Appendix: Rate maximum for the decomposition of adsorbed SiCl₂ on Si(100)

Model and conventions

An adsorbed SiCl₂ molecule occupies one surface site and decomposes with the help of two free neighbouring sites, which take up its chlorine atoms:

SiCl₂* + 2 * → Si(crystal) + 2 Cl* + *

Here * is a free site, and the silicon atom that joins the crystal exposes a new one. The reaction thus involves three sites in total. The symbol n denotes this total: the site that holds the molecule plus n − 1 free sites, so n = 3.

The premises are as follows.

• All sites are equivalent, each holds at most one adsorbate, and the adsorbates are randomly distributed and do not interact.
• Decomposition is slow enough to leave the adsorption equilibria undisturbed, and its reverse is left out.
• Temperature and the partial pressures of H₂ and HCl are fixed. The partial pressure P of SiCl₂ at the surface is varied.

Let θ₀, θ, θ_H and θ_Cl be the fractions of sites that are free or hold SiCl₂, H and Cl. Molecular adsorption with equilibrium constant K gives θ = K P θ₀. The equilibria H₂ + 2 * ⇌ 2 H* and HCl + 2 * ⇌ H* + Cl* give

θ_H = b_H θ₀, with b_H = √(K_H P_H₂)
θ_Cl = b_Cl θ₀, with b_Cl = K_HCl P_HCl / b_H

Neither b_H nor b_Cl contains P. With B = b_H + b_Cl, the site balance θ₀ + θ + θ_H + θ_Cl = 1 becomes θ₀ (1 + B + K P) = 1, and therefore

(1) θ₀ = 1/(1 + B + K P), θ = K P/(1 + B + K P)

The rate R counts decompositions per surface site and unit time. The rate constant k includes the number of suitable arrangements of neighbouring sites.

Wrong attempt

The following derivation is wrong, and so is its answer. It starts from the correct coverages (1).

(W1) The rate is R = k K P/(1 + B + K P)ⁿ, where n is the number of free sites that the decomposition needs.

(W2) SiCl₂ needs two free sites for its chlorine atoms, so n = 2 and R = k K P/(1 + B + K P)².

(W3) Differentiation gives

dR/d(K P) = k (1 + B − K P)/(1 + B + K P)³

(W4) The rate is therefore largest at K P = 1 + B, where it equals k/[4 (1 + B)].

The symptom

The coverages at the claimed maximum contradict the claimed rate. Putting K P = 1 + B into (1) gives θ = 1/2 and θ₀ = 1/[2 (1 + B)]. One occupied site and two free ones then react at the rate

k θ θ₀² = k/[8 (1 + B)²]

The attempt claims k/[4 (1 + B)], which is larger by the factor 2 (1 + B). Since B is not negative, the two values differ by at least a factor of two.

A simpler case exposes the same fault. For a decomposition that needs no free site, (W1) with n = 0 gives R = k K P. This exceeds k as soon as K P exceeds 1. Yet the rate in that case is k θ, and θ cannot exceed 1.

The faulty line

The fault lies in (W1). Each free site contributes one factor 1/(1 + B + K P), and so does the site that holds the molecule. The exponent is therefore the total number of sites. (W1) has the form of the correct law but defines n as the number of extra sites, which drops one factor from the denominator. The differentiation in (W3) is correct for the rate it was given.

Mended derivation

For random occupation, the probability that a site holds SiCl₂ and that n − 1 specified neighbours are free is θ θ₀ⁿ⁻¹. With (1),

(2) R = k θ θ₀ⁿ⁻¹ = k K P/(1 + B + K P)ⁿ, n = total number of sites

Write x = K P and s = 1 + B. The quotient rule gives

dR/dx = k [(s + x) − n x]/(s + x)ⁿ⁺¹ = k [s − (n − 1) x]/(s + x)ⁿ⁺¹

For n > 1 the derivative is positive below x = s/(n − 1) and negative above it. The rate thus has a single maximum, at

(3) K P = (1 + B)/(n − 1)

Inserting this in (1) and (2) gives the SiCl₂ coverage and the rate at the maximum:

θ = 1/n
R_max = k (n − 1)ⁿ⁻¹/[nⁿ (1 + B)ⁿ⁻¹]

For n = 1 the derivative is k s/(s + x)², which is positive at every pressure. The rate then rises towards k without a maximum at finite pressure.

For SiCl₂ with three sites in total, n = 3 and

K P = (1 + B)/2, θ = 1/3, R_max = 4k/[27 (1 + B)²]

The maximum expresses a competition for sites. More SiCl₂ on the surface supplies more molecules to decompose, but it removes the free sites that they need.

Size of the error

The wrong attempt puts the optimum pressure too high by a factor of 2, whatever the values of K and B. For numerical values, take a model surface with the assumed parameters K = 0.02 Pa⁻¹, b_H = 0.5, b_Cl = 0.3 and k = 10 s⁻¹. Then B = 0.800, and the results are:

Correct optimum pressure: 45 Pa
Wrong optimum pressure: 90 Pa
Correct maximum rate: 0.457 s⁻¹
Maximum rate claimed by the wrong attempt: 1.39 s⁻¹
Correct rate at the wrong optimum pressure: 0.386 s⁻¹

The claimed maximum rate is too high by the factor 27 (1 + B)/16, here 3.04. A reactor set to the wrong optimum would not reach even the correct maximum. By (2), its rate would be 27/32 of that maximum for every B, a loss of 15.6 percent.

The plot below shows both rate laws against the SiCl₂ pressure for this model surface, with K = 0.02 Pa⁻¹, b_H = 0.5, b_Cl = 0.3 and k = 10 s⁻¹ held fixed. The vertical lines mark the two optimum pressures; between them the correct rate already falls while the wrong one still rises.

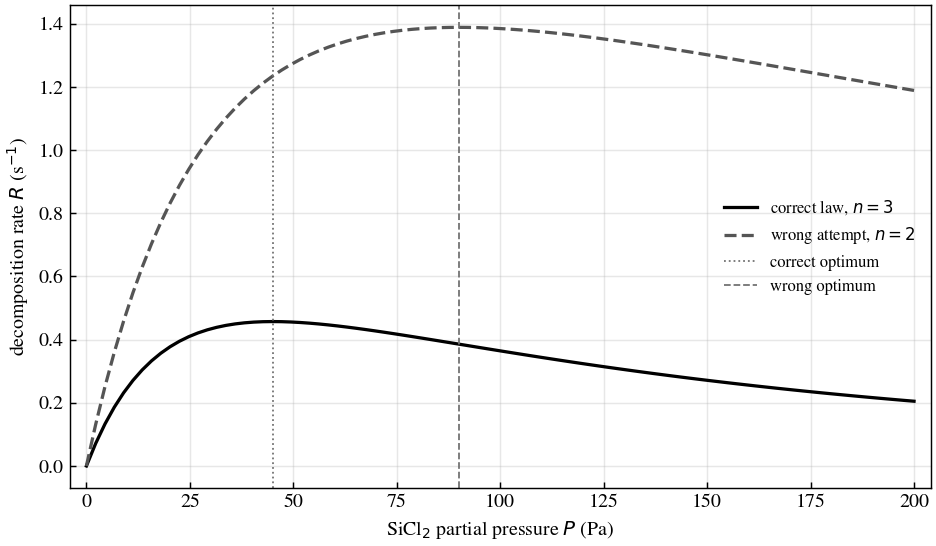

The slip also reverses the predicted response to pressure. Between the two optimum pressures, the wrong law says that more SiCl₂ speeds up growth, while the correct law says that it slows growth down. The apparent reaction order makes this explicit:

d ln R/d ln P = 1 − n K P/(1 + B + K P)

At the wrong optimum, K P = 1 + B, the correct order with n = 3 is −1/2, whereas the wrong attempt gives 0. At the correct optimum, K P = (1 + B)/2, the correct order is 0, whereas the wrong attempt gives +1/3.

For a general total n > 2, inserting the number of extra sites n − 1 in place of n turns (3) into K P = (1 + B)/(n − 2). The optimum pressure is then too high by the factor (n − 1)/(n − 2). For n = 2 the same slip removes the maximum altogether, because it replaces the correct law by the one for a single site.